\section*{Premises and conventions}

I want the intensity on the optical axis behind and in front of focus when the lens carries rotationally symmetric aberrations, and in particular which of them make the response to defocus lopsided. I work from these premises.

\begin{enumerate}
\item The object is a pinhole on the axis, taken in the point limit, so it fills the pupil with uniform amplitude. Monochromatic scalar light of wavelength $\lambda$ forms the image in air.
\item The pupil is circular, with radial coordinate $\rho$ running from 0 to 1. A pupil point at $\rho$ sends a plane wave to the image at angle $\theta$ with $\sin\theta=\mathrm{NA}\,\rho$. These waves have equal amplitude per unit pupil area.
\item The time factor is $e^{-i\omega t}$, and $z$ is measured from the focal plane along the direction of propagation. An aberration $W(\rho)$ is the optical path added to a plane wave, so it contributes the phase $\Phi=2\pi W/\lambda$.
\item Defocus is kept to quadratic order in the pupil coordinate: $\cos\theta$ is replaced by $1-\mathrm{NA}^2\rho^2/2$.
\item Zernike terms use fringe numbering and carry the value 1 at the pupil edge. The rotationally symmetric ones are $Z_{(k+1)^2}=R_{2k}^0(\rho)$, so $k=1,2,3$ stand for $Z_4$, $Z_9$, $Z_{16}$.
\end{enumerate}

Propagation to the plane $z$ multiplies each plane wave by $\exp(2\pi i z\cos\theta/\lambda)$. By premise 4 this is a factor independent of $\rho$, which drops out of the intensity, times $\exp(if\rho^2)$ with
\begin{equation}
f=-\frac{\pi\,\mathrm{NA}^2 z}{\lambda}.
\end{equation}
Positive $f$ therefore means a plane on the lens side of focus. On the axis the azimuthal integral gives a constant, and the field is proportional to
\begin{equation}
U(f)=\int_0^1 e^{if\rho^2+i\Phi(\rho)}\,\rho\,d\rho .
\end{equation}
Without aberration, $U(0)=1/2$. I normalise the intensity to that focal value, $I(f)=|2U(f)|^2$.

\section*{From the disc to the interval}

The natural variable is not $\rho$ but $x=2\rho^2-1$. It runs from $-1$ to $1$, and
\begin{equation}
\rho^2=\frac{1+x}{2},\qquad \rho\,d\rho=\frac{dx}{4}.
\end{equation}
The radial polynomials $R_{2k}^0$ are polynomials of degree $k$ in $\rho^2$. They are mutually orthogonal on the unit interval with weight $\rho$, and they equal 1 at $\rho=1$. In the variable $x$ the weight becomes constant, and the edge becomes $x=1$. Orthogonality with constant weight, together with the value 1 at $x=1$, determines the Legendre polynomials uniquely. Hence
\begin{equation}
R_{2k}^0(\rho)=P_k(2\rho^2-1).
\end{equation}
For the two spherical terms I need later,
\begin{equation}
R_4^0=6\rho^4-6\rho^2+1=P_2(x),\qquad
R_6^0=20\rho^6-30\rho^4+12\rho^2-1=P_3(x).
\end{equation}

With $u=f/2$, the defocus phase is $f\rho^2=u+ux$. The part $u$ is constant over the pupil. The part $ux$ is odd about $x=0$, that is, about the circle that divides the pupil into two equal areas. This parity decides the whole symmetry question below.

\section*{The spherical-Bessel law}

The integral to evaluate is
\begin{equation}
S_k(f)=\int_0^1 e^{if\rho^2}R_{2k}^0(\rho)\,\rho\,d\rho
=\frac{e^{iu}}{4}\int_{-1}^{1}e^{iux}P_k(x)\,dx .
\end{equation}
I insert the Rodrigues formula
\begin{equation}
P_k(x)=\frac{1}{2^k k!}\frac{d^k}{dx^k}(x^2-1)^k
\end{equation}
and integrate by parts $k$ times. Every boundary term contains a derivative of $(x^2-1)^k$ of order below $k$, which vanishes at $x=\pm1$. Each integration moves one derivative onto the exponential and brings a factor $-iu$. The $k$ minus signs turn $(x^2-1)^k$ into $(1-x^2)^k$:
\begin{equation}
\int_{-1}^{1}e^{iux}P_k(x)\,dx
=\frac{(iu)^k}{2^k k!}\int_{-1}^{1}\cos(ux)\,(1-x^2)^k\,dx .
\end{equation}
The sine part has dropped out because $(1-x^2)^k$ is even.

To identify the remaining integral I expand the cosine. Its series converges uniformly on the interval, so I may integrate term by term. The substitution $t=x^2$ produces a beta function,
\begin{equation}
\int_{-1}^{1}x^{2n}(1-x^2)^k\,dx
=\frac{\Gamma(n+\tfrac12)\,k!}{\Gamma(n+k+\tfrac32)} .
\end{equation}
With $(2n)!=4^n n!\,\Gamma(n+\tfrac12)/\sqrt\pi$ the gamma functions of $n+\tfrac12$ cancel, which leaves
\begin{equation}
\int_{-1}^{1}\cos(ux)(1-x^2)^k\,dx
=\sqrt\pi\,k!\sum_{n=0}^{\infty}
\frac{(-1)^n(u/2)^{2n}}{n!\,\Gamma(n+k+\tfrac32)} .
\end{equation}
The spherical Bessel function is defined by $j_k(u)=\sqrt{\pi/(2u)}\,J_{k+1/2}(u)$, and the power series of $J_{k+1/2}$ gives
\begin{equation}
j_k(u)=\frac{\sqrt\pi}{2}\left(\frac u2\right)^k
\sum_{n=0}^{\infty}\frac{(-1)^n(u/2)^{2n}}{n!\,\Gamma(n+k+\tfrac32)} .
\end{equation}
This series also defines $j_k$ at zero and negative argument, and it shows the parity $j_k(-u)=(-1)^k j_k(u)$. Comparing the two sums,
\begin{equation}
\int_{-1}^{1}\cos(ux)(1-x^2)^k\,dx=\frac{2^{k+1}k!}{u^k}\,j_k(u),
\end{equation}
so that
\begin{equation}
\int_{-1}^{1}e^{iux}P_k(x)\,dx=2\,i^k j_k(u).
\end{equation}
Putting this into $S_k$ gives the law I was after:
\begin{equation}
\boxed{\;\int_0^1 e^{if\rho^2}R_{2k}^0(\rho)\,\rho\,d\rho
=\frac12\,i^k\,e^{if/2}\,j_k\!\left(\frac f2\right)\;}
\end{equation}
For $k=0$ it yields the aberration-free axial intensity $I=j_0^2(f/2)$, with $j_0(u)=\sin u/u$. Its first zeros lie at $f=\pm2\pi$, or $z=\mp2\lambda/\mathrm{NA}^2$.

\section*{What the law says at first order}

Let the aberration be a finite sum $\Phi=\sum_{k\ge1}a_kP_k(x)$ with coefficients $a_k$ in radians. I strip off the phase $e^{iu}$ and define the normalised amplitude
\begin{equation}
A(u)=2e^{-iu}U=\frac12\int_{-1}^{1}e^{iux+i\Phi(x)}\,dx,\qquad I=|A|^2 .
\end{equation}
Expanding $e^{i\Phi}$ to first order and applying the law term by term,
\begin{equation}
A(u)=j_0(u)+\sum_{k\ge1}i^{\,k+1}a_k\,j_k(u)+O(a^2).
\end{equation}
For even $k$ the factor $i^{k+1}$ is imaginary. The aberration amplitude is then in quadrature with the real $j_0$, and it contributes nothing to the intensity at first order. For odd $k$ the factor is real, and the two interfere:
\begin{equation}
I=j_0^2(u)+2j_0(u)\sum_{k\ \mathrm{odd}}(-1)^{(k+1)/2}a_k\,j_k(u)+O(a^2).
\end{equation}
Since $j_k$ is odd for odd $k$, this first-order term changes sign through focus.

The term $k=1$ gives me a check on the sign. The phase $a_1P_1=a_1x$ adds to $ux$ and merely moves the focus, so $A=j_0(u+a_1)$ exactly. To first order this is $j_0-a_1j_1$, because $j_0'=-j_1$. The sum gives the same.

\section*{Symmetry at any strength}

The first-order result does not settle what a strong $Z_9$ does. For that I go back to the integral for $A$ and use parity directly.

\textbf{Even terms.} Suppose $\Phi(x)$ is even, as it is for $Z_9$ alone. Then I replace $x$ by $-x$ in
\begin{equation}
A(-u)=\frac12\int_{-1}^{1}e^{-iux+i\Phi(x)}\,dx
=\frac12\int_{-1}^{1}e^{iux+i\Phi(x)}\,dx=A(u).
\end{equation}
No expansion in the aberration was made. Under the stated premises, pure $Z_9$ of any strength leaves the axial intensity exactly symmetric in $f$.

\textbf{Odd terms.} Now let $\Phi=aP_3(x)$, pure $Z_{16}$. The total phase $ux+aP_3$ is odd, its sine integrates to zero, and the amplitude is real:
\begin{equation}
A(u;a)=\frac12\int_{-1}^{1}\cos\bigl(ux+aP_3(x)\bigr)\,dx .
\end{equation}
The cosine is even in its argument, so reversing $u$ is equivalent to reversing $a$:
\begin{equation}
A(-u;a)=A(u;-a).
\end{equation}
The through-focus asymmetry is therefore an odd function of the aberration strength.

Defocus $f$ is varied through focus in the plot of the axial intensity, without aberration and with pure $Z_9$ or pure $Z_{16}$, each with its coefficient held at 2 rad. The $Z_9$ curve is symmetric about $f=0$. The $Z_{16}$ curve is lopsided: its central peak falls off more slowly towards positive $f$, and a strong side lobe stands at negative $f$.

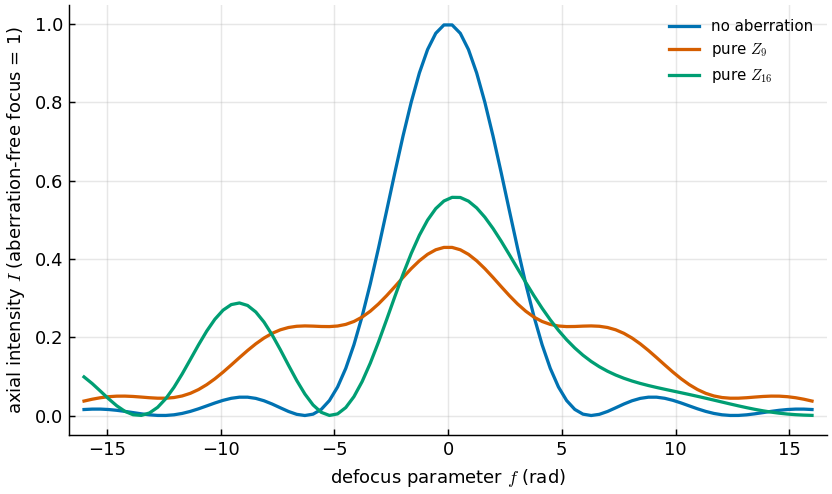

\section*{Where the asymmetry of $Z_9$ sits}

The parity argument fails for $Z_9$ as soon as I leave the axis, and I want to see the asymmetry appear. At distance $r$ from the axis the azimuthal integral supplies the factor $J_0(v\rho)$ with $v=2\pi\,\mathrm{NA}\,r/\lambda$. For small $v$,
\begin{equation}
J_0(v\rho)=1-\frac{v^2\rho^2}{4}+O(v^4)=1-\frac{v^2(1+x)}{8}+O(v^4).
\end{equation}
The term in $x$ has the wrong parity. Let $G(u)$ denote the axial amplitude with $\Phi=aP_2$. A factor $x$ under the integral equals $-i\,d/du$ acting on $G$, so the amplitude at $v$ is
\begin{equation}
A(v,u)=\left(1-\frac{v^2}{8}\right)G+\frac{iv^2}{8}\,G'+O(v^4),
\end{equation}
and its squared modulus is
\begin{equation}
I(v,u)=\left(1-\frac{v^2}{4}\right)|G|^2-\frac{v^2}{4}\,\mathrm{Im}(G^*G')+O(v^4).
\end{equation}
$G$ is even in $u$ and $G'$ is odd, so the second term is odd. For weak $Z_9$ the law gives $G=j_0-iaj_2+O(a^2)$. I use $j_0'=-j_1$ and $j_2'=j_1-3j_2/u$, and find
\begin{equation}
I(v,u)-I(v,-u)=\frac{av^2}{2}\left(j_0j_1+j_1j_2-\frac{3j_0j_2}{u}\right)
\end{equation}
at lowest order in $a$ and $v$, with all functions taken at $u$. For small $u$ the bracket tends to $\tfrac{2}{15}u$, which is not zero. The focus asymmetry of pure $Z_9$ thus appears off the axis and is absent on it.

\section*{The linear law for $Z_{16}$ and its error}

Back on the axis, I define for $Z_{16}$ the difference between two planes equally far from focus,
\begin{equation}
D(a)=I(u;a)-I(-u;a)=A^2(u;a)-A^2(u;-a).
\end{equation}
The first-order result with $k=3$ gives
\begin{equation}
D(a)=4a\,j_0(u)\,j_3(u)+\delta .
\end{equation}
$D$ is odd in $a$, so $\delta$ starts at third order, and I can bound it. Let $M$ be a bound on the third derivative of $A^2$ with respect to $a$. Taylor's theorem then gives $|\delta|\le |a|^3M/3$. The derivative itself is
\begin{equation}
\frac{\partial^3A^2}{\partial a^3}=2\left(A\,\frac{\partial^3A}{\partial a^3}
+3\,\frac{\partial A}{\partial a}\,\frac{\partial^2A}{\partial a^2}\right).
\end{equation}
Each derivative of $A$ puts one more factor $P_3$ under an integral whose trigonometric factor is at most 1 in modulus. On the interval $|P_3|\le1$, and half the integral of $P_3^2$ is $1/7$. The second and third derivatives are therefore at most $1/7$ in modulus. The first is at most $1/\sqrt7$ by the Cauchy--Schwarz inequality. With $|A|\le1$,
\begin{equation}
|\delta|\le\frac{|a|^3}{3}\left(\frac27+\frac{6}{7\sqrt7}\right).
\end{equation}

Near focus the series gives $j_3(u)\approx u^3/(3\cdot5\cdot7)$, hence $D\approx af^3/(2\cdot3\cdot5\cdot7)$ at first order in $a$. At this order the asymmetry begins with the cube of the defocus, so $Z_{16}$ leaves the stationary point of the axial intensity at $f=0$ and makes its two flanks unequal.

\section*{Illustration: KrF pinhole image}

I take a KrF laser line at $\lambda=$ 248 nm, $\mathrm{NA}=$ 0.6, and a $Z_{16}$ coefficient of 5 nm with all other aberrations zero. I compare the axial intensities at $z=-$900 nm and $z=+$900 nm under the premises above.

The aberration phase is
\begin{equation}
a=\frac{2\pi Z_{16}}{\lambda}=\text{0.127}\ \text{rad},
\end{equation}
and the plane on the lens side has
\begin{equation}
u=\frac{\pi\,\mathrm{NA}^2|z|}{2\lambda}=\text{2.05},\qquad
j_0(u)=\text{0.432},\qquad j_3(u)=\text{0.0648} .
\end{equation}
In units of the aberration-free focal intensity, the linear law predicts a difference of
\begin{equation}
4a\,j_0j_3=\text{1.42}\,\% .
\end{equation}
Direct integration over the pupil, without expanding in $a$, gives 19.35\,\% on the lens side and 17.93\,\% on the far side, a difference of 1.42\,\%. The bound on $|\delta|$ is 0.041\,\%, which is 2.9\,\% of the linear term. At this strength the axial asymmetry is linear in $Z_{16}$ to within that margin. A positive coefficient brightens the plane on the lens side, and reversing its sign exchanges the two intensities.